# Appendix A. The superposition model and its coordination factors

## A.1 Premises and conventions

The crystal field of a lanthanide ion is treated as an operator within the 4f shell. The seven orbitals $|m\rangle$, $m=-3,\dots,3$, have angular parts $Y_{3m}$ and share one real radial function $u(r)/r$, with $\int_0^\infty u^2\,dr=1$. The ion sits at the origin, and ligand $L$ has spherical coordinates $(R_L,\theta_L,\phi_L)$. All ligands are of one species. Four premises are used.

1. **One-electron field.** Each 4f electron feels the same Hermitian, spin-independent energy operator $V$.
2. **Superposition.** $V=\sum_L v_L$, where $v_L$ is fixed by the position of ligand $L$ and is independent of the other ligands.
3. **Axial symmetry.** $v_L$ is unchanged by rotations about the ion–ligand axis and by reflections in planes containing that axis. Moving the ligand at fixed distance rotates $v_L$ with it.
4. **Power law.** Over the distances considered, each single-ligand parameter of rank 2, 4 or 6, defined in Section A.2, is proportional to a power of the distance.

The harmonics carry the Condon–Shortley phase, and the crystal-field parameters $B^k_q$ are in the Wybourne normalisation:

$$V=\sum_{k,q}B^k_q\,C^k_q(\theta,\phi),\qquad C^k_q=\sqrt{\frac{4\pi}{2k+1}}\,Y_{kq},\qquad (C^k_q)^*=(-1)^qC^k_{-q}.\tag{1}$$

Here $(\theta,\phi)$ is the direction of the electron, and $C^k_0=P_k(\cos\theta)$ is a Legendre polynomial. The integral of three spherical harmonics gives

$$\langle m|C^k_q|m'\rangle=7(-1)^m\begin{pmatrix}3&k&3\\0&0&0\end{pmatrix}\begin{pmatrix}3&k&3\\-m&q&m'\end{pmatrix}.\tag{2}$$

The first 3j symbol vanishes unless $k=0,2,4$ or $6$, and the second requires $m=m'+q$. By the orthogonality of the 3j symbols, the matrices belonging to these four ranks are linearly independent, so the coefficients in Eq. (1) are unique.

## A.2 One ligand on the axis

Place a single ligand on the positive $z$ axis at distance $R$. A rotation through $\chi$ about $z$ multiplies $\langle m|v|m'\rangle$ by $\mathrm e^{-i(m-m')\chi}$. Premise 3 requires the element to be unchanged for every $\chi$, so $v$ is diagonal, with real eigenvalues $\eta_m(R)$. The reflection $y\to-y$ takes $|m\rangle$ into $(-1)^m|{-m}\rangle$, so $\eta_{-m}=\eta_m$. The ligand is therefore described by four energies, $\eta_0,\dots,\eta_3$.

The operators $C^k_0$ are diagonal too. Their elements $c_k(m)=\langle m|C^k_0|m\rangle$ follow from Eq. (2):

| $k$ | $m=0$ | $m=\pm1$ | $m=\pm2$ | $m=\pm3$ |
|---|---|---|---|---|
| 0 | $1$ | $1$ | $1$ | $1$ |
| 2 | $4/15$ | $3/15$ | $0$ | $-5/15$ |
| 4 | $6/33$ | $1/33$ | $-7/33$ | $3/33$ |
| 6 | $100/429$ | $-75/429$ | $30/429$ | $-5/429$ |

These rows are mutually orthogonal when summed over all seven values of $m$. They thus form a basis of the four-dimensional space of sequences even in $m$, and $v$ can be expanded without remainder:

$$v=\sum_{k=0,2,4,6}\bar B_k(R)\,C^k_0,\qquad \bar B_k=\frac{\sum_m c_k(m)\,\eta_m}{\sum_m c_k(m)^2}.\tag{3}$$

The second relation follows on multiplying $\eta_m=\sum_{k'}\bar B_{k'}c_{k'}(m)$ by $c_k(m)$ and summing over $m$. The real numbers $\bar B_k$ are called the intrinsic parameters. Inserting the table gives

$$\begin{aligned}\bar B_2&=\tfrac{5}{14}(2\eta_0+3\eta_1-5\eta_3),\\ \bar B_4&=\tfrac37(3\eta_0+\eta_1-7\eta_2+3\eta_3),\\ \bar B_6&=\tfrac{13}{70}(10\eta_0-15\eta_1+6\eta_2-\eta_3).\end{aligned}\tag{4}$$

No assumption about the physical origin of the $\eta_m$ has entered. The term $\bar B_0$ is the mean of the seven energies; it shifts all orbitals equally and is dropped from here on.

## A.3 Rotation and summation

Now move the ligand to the direction $(\theta_L,\phi_L)$. By premise 3 its operator is the rotated form of Eq. (3). A rotation maps the 4f shell onto itself and turns $P_k(\cos\theta)$ into $P_k(\cos\gamma_L)$, where $\gamma_L$ is the angle between electron and ligand:

$$\cos\gamma_L=\cos\theta\cos\theta_L+\sin\theta\sin\theta_L\cos(\phi-\phi_L).$$

The addition theorem of spherical harmonics separates the two directions:

$$P_k(\cos\gamma_L)=\sum_{q=-k}^{k}(-1)^qC^k_{-q}(\theta_L,\phi_L)\,C^k_q(\theta,\phi).\tag{5}$$

Premise 2 then gives

$$V=\sum_{k,q}\Big[\sum_L\bar B_k(R_L)\,(-1)^qC^k_{-q}(\theta_L,\phi_L)\Big]C^k_q(\theta,\phi).\tag{6}$$

Since the expansion (1) is unique, the bracket is $B^k_q$. The $\bar B_k$ are real, so $(B^k_q)^*=(-1)^qB^k_{-q}$, and the parameters with $q\ge0$ determine the rest.

Define the distance exponent by

$$t_k=-\frac{d\ln|\bar B_k|}{d\ln R}.\tag{7}$$

Premise 4 makes $t_k$ constant. Integration from a reference distance $R_0$ gives $\bar B_k(R)=\bar B_k(R_0)(R_0/R)^{t_k}$, and Eq. (6) becomes the superposition formula

$$\boxed{B^k_q=\sum_L\bar B_k(R_0)\left(\frac{R_0}{R_L}\right)^{t_k}(-1)^q\,C^k_{-q}(\theta_L,\phi_L).}\tag{8}$$

Equation (6) holds under premises 1–3, and Eq. (8) under premises 1–4. For a known geometry, three intrinsic parameters and three exponents fix every $B^k_q$.

## A.4 The exponents of a point charge

Let the ligand be a point charge $-Ze$ with $Z>0$, and let $u(r)$ be independent of its position. An electron of charge $-e$ has the Coulomb energy

$$\frac{Ze^2}{4\pi\varepsilon_0|\mathbf r-\mathbf R|}=\frac{Ze^2}{4\pi\varepsilon_0}\sum_{k=0}^\infty\frac{r_<^k}{r_>^{k+1}}P_k(\cos\gamma),$$

where $r_<$ and $r_>$ are the smaller and the larger of $r$ and $R$, and $\gamma$ is the angle between $\mathbf r$ and $\mathbf R$. Averaging over the radial density $u^2$ and comparing with Eq. (3) gives

$$\bar B_k=\frac{Ze^2}{4\pi\varepsilon_0}(J_{\rm in}+J_{\rm out}),\quad J_{\rm in}=\frac1{R^{k+1}}\int_0^Rr^ku^2dr,\quad J_{\rm out}=R^k\int_R^\infty\frac{u^2}{r^{k+1}}dr.\tag{9}$$

Differentiating the prefactors and the limits yields

$$R\frac{dJ_{\rm in}}{dR}=-(k+1)J_{\rm in}+u(R)^2,\qquad R\frac{dJ_{\rm out}}{dR}=kJ_{\rm out}-u(R)^2.$$

The boundary terms cancel in the sum, and Eq. (7) gives

$$t_k=k+1-(2k+1)\frac{J_{\rm out}}{J_{\rm in}+J_{\rm out}}.\tag{10}$$

If the charge lies outside the 4f density, so that $u=0$ for $r\ge R$, then $J_{\rm out}=0$ and

$$\bar B_k=\frac{Ze^2\langle r^k\rangle}{4\pi\varepsilon_0R^{k+1}},\qquad t_k=k+1,\tag{11}$$

with $\langle r^k\rangle=\int_0^\infty r^ku^2dr$. Such a charge satisfies premise 4 with $t_2=3$, $t_4=5$ and $t_6=7$. Neither integral in Eq. (9) is negative, so a point charge acting on a fixed radial function cannot give an exponent above $k+1$.

## A.5 Coordination factors

Group the ligands into shells $s$ of common distance $R_s$. Equation (8) then separates into radial and angular factors:

$$B^k_q=\sum_s\bar B_k(R_s)\,K^k_q(s),\qquad K^k_q(s)=\sum_{L\in s}(-1)^qC^k_{-q}(\theta_L,\phi_L).\tag{12}$$

The coordination factors $K^k_q$ are pure numbers fixed by the ligand directions. Three rules simplify them.

**Rings.** Take $n$ ligands at polar angle $\theta$ and azimuths $\phi_0+2\pi j/n$, $j=0,\dots,n-1$. Each contributes $C^k_q(\theta,0)\,\mathrm e^{-iq\phi_L}$, because $C^k_q(\theta,0)$ is real. The geometric sum $\sum_j\mathrm e^{-2\pi iqj/n}$ equals $n$ when $q$ is a multiple of $n$ and vanishes otherwise. For multiples of $n$, therefore,

$$K^k_q(\text{ring})=n\,C^k_q(\theta,0)\,\mathrm e^{-iq\phi_0}.\tag{13}$$

**Reflection.** Since $C^k_q(\pi-\theta,\phi)=(-1)^{k+q}C^k_q(\theta,\phi)$ and $k$ is even, mirror images in the $xy$ plane add for even $q$ and cancel for odd $q$. A ligand in that plane contributes nothing for odd $q$.

**Inversion.** A harmonic of even rank has even parity, so opposite ligands contribute equally. A ligand at either pole contributes 1 for $q=0$ and zero otherwise.

With $x=\cos\theta$, the functions needed below are

$$P_2=\tfrac12(3x^2-1),\quad P_4=\tfrac18(35x^4-30x^2+3),\quad P_6=\tfrac1{16}(231x^6-315x^4+105x^2-5),$$

$$C^4_4(\theta,0)=\tfrac{\sqrt{70}}{16}\sin^4\theta,\quad C^6_4(\theta,0)=\tfrac{3\sqrt{14}}{32}(11x^2-1)\sin^4\theta,\quad C^6_6(\theta,0)=\tfrac{\sqrt{231}}{32}\sin^6\theta.$$

On the equator, $P_2(0)=-1/2$, $P_4(0)=3/8$ and $P_6(0)=-5/16$.

## A.6 Octahedron, cube and tetrahedron

The coordinate axes are taken along the fourfold axes of the octahedron and of the cube.

The **octahedron** consists of two polar ligands and an equatorial ring with $n=4$ and $\phi_0=0$. The ring rule leaves $q=0,\pm4$. For $q=0$, $K^k_0=2+4P_k(0)$, so

$$K^2_0=2-2=0,\qquad K^4_0=2+\tfrac32=\tfrac72,\qquad K^6_0=2-\tfrac54=\tfrac34.$$

For $q=4$ the poles drop out, and $K^k_4=4C^k_4(\pi/2,0)$.

The **cube** consists of two mirror-image rings with $n=4$, $\phi_0=\pi/4$ and $x^2=1/3$. At this angle $P_2=0$, $P_4=-7/18$ and $P_6=2/9$. The eight ligands give

$$K^2_0=0,\qquad K^4_0=-\tfrac{28}{9},\qquad K^6_0=\tfrac{16}{9}.$$

For $q=4$ the phase in Eq. (13) is $\mathrm e^{-i\pi}=-1$. Hence $K^k_4=-8C^k_4(\theta,0)$, evaluated with $\sin^4\theta=4/9$ and $11x^2-1=8/3$.

The **tetrahedron** occupies four alternate corners of the cube. The other four corners are their images under inversion and contribute equally, so each tetrahedral factor is half that of the cube.

| Shell | $K^4_0$ | $K^4_4$ | $K^6_0$ | $K^6_4$ |
|---|---|---|---|---|
| Octahedron | $7/2$ | $\sqrt{70}/4$ | $3/4$ | $-3\sqrt{14}/8$ |
| Cube | $-28/9$ | $-2\sqrt{70}/9$ | $16/9$ | $-8\sqrt{14}/9$ |
| Tetrahedron | $-14/9$ | $-\sqrt{70}/9$ | $8/9$ | $-4\sqrt{14}/9$ |

For each shell, $B^k_q=K^k_q\bar B_k(R)$, and all three rows give

$$B^4_4=\sqrt{5/14}\;B^4_0,\qquad B^6_4=-\sqrt{7/2}\;B^6_0.\tag{14}$$

For equal ligands at equal distance, the tetrahedral field is $-4/9$ of the octahedral field in rank 4 and $32/27$ of it in rank 6.

## A.7 The tricapped trigonal prism

This site has two shells. The six prism ligands, labelled a, lie at distance $R_a$ in two rings with $n=3$, $\phi_0=0$ and polar angles $\theta_a$ and $\pi-\theta_a$. The three caps, labelled c, lie at distance $R_c$ in an equatorial ring with $\phi_0=\pi/3+\delta$. For $\delta=0$ each cap faces the centre of a rectangular side and the symmetry is $D_{3h}$; a general twist $\delta$ lowers it to $C_{3h}$.

The ring rule requires $q$ to be a multiple of 3, and the reflection rule requires it to be even. This leaves $B^2_0$, $B^4_0$, $B^6_0$ and $B^6_{\pm6}$. For $q=0$, Eqs. (12) and (13) give

$$B^k_0=S^k_a+S^k_c,\qquad S^k_a=6P_k(\cos\theta_a)\,\bar B_k(R_a),\qquad S^k_c=3P_k(0)\,\bar B_k(R_c).\tag{15}$$

For $q=6$ the phase of the caps is $\mathrm e^{-6i(\pi/3+\delta)}=\mathrm e^{-6i\delta}$, so

$$B^6_6=\tfrac{\sqrt{231}}{32}\left(G_a+G_c\,\mathrm e^{-6i\delta}\right),\qquad G_a=6\bar B_6(R_a)\sin^6\theta_a,\qquad G_c=3\bar B_6(R_c).$$

Turning the axes through $\chi$ about $z$ lowers every azimuth by $\chi$ and multiplies $B^6_6$ by $\mathrm e^{6i\chi}$. Its phase is thus a matter of the choice of axes, and the spectrum depends on its modulus,

$$|B^6_6|=\tfrac{\sqrt{231}}{32}\sqrt{G_a^2+G_c^2+2G_aG_c\cos6\delta}.\tag{16}$$

In rank 2, Eq. (15) and the power law give

$$B^2_0=\bar B_2(R_a)\left[9\cos^2\theta_a-3-\tfrac32(R_a/R_c)^{t_2}\right].\tag{17}$$

For equal distances the bracket reduces to $\tfrac92\cos2\theta_a$. The two shells then cancel at $\theta_a=\pi/4$, although the site is not cubic.

The eigenvalues of $V$ follow from Eq. (2). The terms with $q=\pm6$ connect $m=3$ with $m=-3$, and no other pair of orbitals differs by six in $m$. The connecting element has magnitude $|\langle3|C^6_6|{-3}\rangle|=10\sqrt{231}/429$. The orbitals with $|m|\le2$ remain eigenstates, and the remaining $2\times2$ block has equal diagonal elements. Hence

$$E_m=\sum_{k=2,4,6}c_k(m)B^k_0\quad(|m|\le2),\qquad E_{3\pm}=\sum_{k=2,4,6}c_k(3)B^k_0\pm\frac{10\sqrt{231}}{429}|B^6_6|.\tag{18}$$

## A.8 Hydrostatic pressure

Two further premises describe a pressure $p$. First, it acts through the ligand positions and leaves $\bar B_k(R_0)$ and $t_k$ unchanged. Second, it preserves the site symmetry and the twist $\delta$, while the bond compressibilities $\kappa_s=-d\ln R_s/dp$ and the angular rate $\omega=d\theta_a/dp$ are constant:

$$R_s(p)=R_s(0)\,\mathrm e^{-\kappa_sp},\qquad\theta_a(p)=\theta_a(0)+\omega p.\tag{19}$$

The power law then gives $d\bar B_k(R_s)/dp=t_k\kappa_s\bar B_k(R_s)$. In a uniform compression, with $\kappa_a=\kappa_c=\kappa$ and $\omega=0$, the coordination factors are constant and

$$B^k_q(p)=B^k_q(0)\,\mathrm e^{t_k\kappa p}.\tag{20}$$

In the general case, differentiation of Eq. (15) gives

$$\frac{dB^k_0}{dp}=t_k\left(\kappa_aS^k_a+\kappa_cS^k_c\right)-6\omega\bar B_k(R_a)\sin\theta_a\,P_k'(\cos\theta_a),$$

where $P_k'=dP_k/dx$. Introduce the mean over the nine bonds, $\bar\kappa=(2\kappa_a+\kappa_c)/3$, and the difference $\Delta\kappa=\kappa_c-\kappa_a$. Substituting $\kappa_a=\bar\kappa-\Delta\kappa/3$ and $\kappa_c=\bar\kappa+2\Delta\kappa/3$ yields

$$\frac{dB^k_0}{dp}=t_k\bar\kappa B^k_0+\frac{t_k\Delta\kappa}{3}\left(2S^k_c-S^k_a\right)-6\omega\bar B_k(R_a)\sin\theta_a\,P_k'(\cos\theta_a).\tag{21}$$

The three terms are called uniform, differential and angular. For nonzero $B^k_0$ and $\bar\kappa$, reading the whole slope as a uniform compression defines an apparent exponent,

$$t_k^{\rm app}=\frac{1}{\bar\kappa B^k_0}\frac{dB^k_0}{dp}.\tag{22}$$

It equals $t_k$ when the differential and angular terms sum to zero. These two terms are not proportional to $B^k_0$, so they can outweigh the uniform term where the shells nearly cancel.

## A.9 Numerical illustration

Consider a model chloride site of the LaCl$_3$ type, taken to be the tricapped trigonal prism of Section A.7. All its parameters are assumed, and the results belong to the model. Energies are quoted as wavenumbers, that is, divided by $hc$.

The assumed geometry at zero pressure is $R_a=R_0=$ 2.90 Å, $R_c=$ 3.00 Å, $\theta_a=$ 42° and $\delta=$ 5°. The assumed response to pressure is $\kappa_a=$ 0.004 GPa⁻¹, $\kappa_c=$ 0.007 GPa⁻¹ and $\omega=$ 0.1° per GPa, converted to radians in Eq. (21). The table lists the assumed intrinsic parameters and exponents, with the zero-pressure factors and shell contributions of Eq. (15).

| $k$ | $\bar B_k(R_0)$ (cm⁻¹) | $t_k$ | $K^k_0(a)$ | $K^k_0(c)$ | $S^k_a$ (cm⁻¹) | $S^k_c$ (cm⁻¹) |
|---|---|---|---|---|---|---|
| 2 | 300 | 4 | 1.97 | $-3/2$ | 591 | −393 |
| 4 | 250 | 8 | −2.17 | $9/8$ | −542 | 214 |
| 6 | 250 | 6 | −1.57 | $-15/16$ | −392 | −191 |

The shells oppose each other in ranks 2 and 4 and reinforce each other in rank 6. The assumed $t_2$ and $t_4$ exceed $k+1$, so by Eq. (10) the model ligands are not point charges.

At $p=$ 4 GPa, Eq. (19) gives $R_a=$ 2.854 Å, $R_c=$ 2.917 Å and $\theta_a=$ 42.4°. Equations (15), (16) and (18) give the following parameters and orbital energies, in cm⁻¹.

| Quantity | $p=0$ | $p=$ 4 GPa |
|---|---|---|
| $B^2_0$ | 198 | 171 |
| $B^4_0$ | −328 | −361 |
| $B^6_0$ | −583 | −634 |
| $\lvert B^6_6\rvert$ | 348 | 409 |
| $E_0$ | −143 | −168 |
| $E_{\pm1}$ | 132 | 134 |
| $E_{\pm2}$ | 28.8 | 32.2 |
| $E_{3+}$ | 34.0 | 62.7 |
| $E_{3-}$ | −212 | −227 |

The three terms of Eq. (21) at zero pressure, in cm⁻¹ GPa⁻¹, and the dimensionless exponents of Eq. (22) are:

| $k$ | Uniform | Differential | Angular | $t_k^{\rm app}$ |
|---|---|---|---|---|
| 2 | 3.96 | −5.51 | −4.69 | −6.29 |
| 4 | −13.1 | 7.77 | −2.82 | 4.98 |
| 6 | −17.5 | 0.0545 | 5.14 | 4.22 |

In ranks 4 and 6 the apparent exponents are positive but smaller than the assumed $t_k$. In rank 2 the differential and angular terms are both negative and together outweigh the uniform term, so the apparent exponent is negative. A uniform compression at the mean rate $\bar\kappa$ would raise $B^2_0$ to 215 cm⁻¹ at 4 GPa, by Eq. (20). In the model it falls instead to 171 cm⁻¹, although every bond shortens and the intrinsic parameter $\bar B_2$ of every ligand grows.

The parameter $B^2_0$ is plotted against pressure, with $t_2=$ 4, for a uniform compression at $\bar\kappa$, for the unequal rates $\kappa_a=$ 0.004 GPa⁻¹ and $\kappa_c=$ 0.007 GPa⁻¹ at fixed $\theta_a$, and for the full model with $\omega=$ 0.1° per GPa. The faster approach of the caps, whose contribution is negative, is enough to turn the rise into a slow fall. The increase of $\theta_a$ reduces the positive contribution of the prism and steepens that fall.

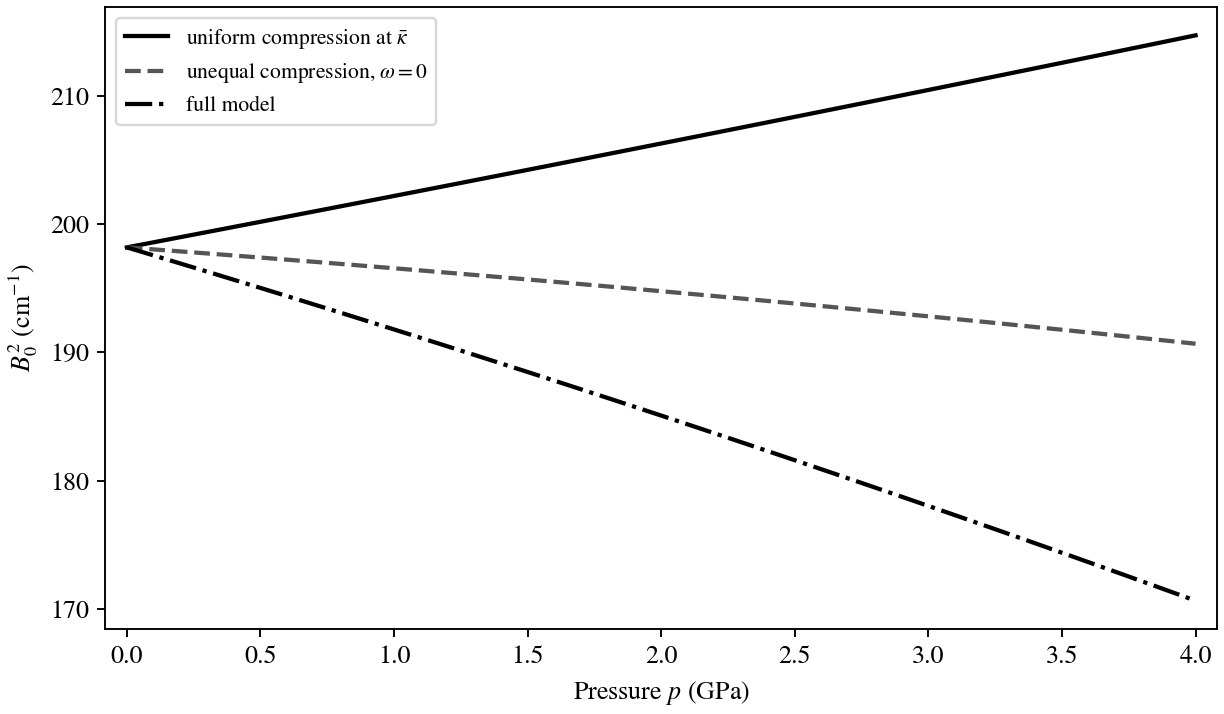

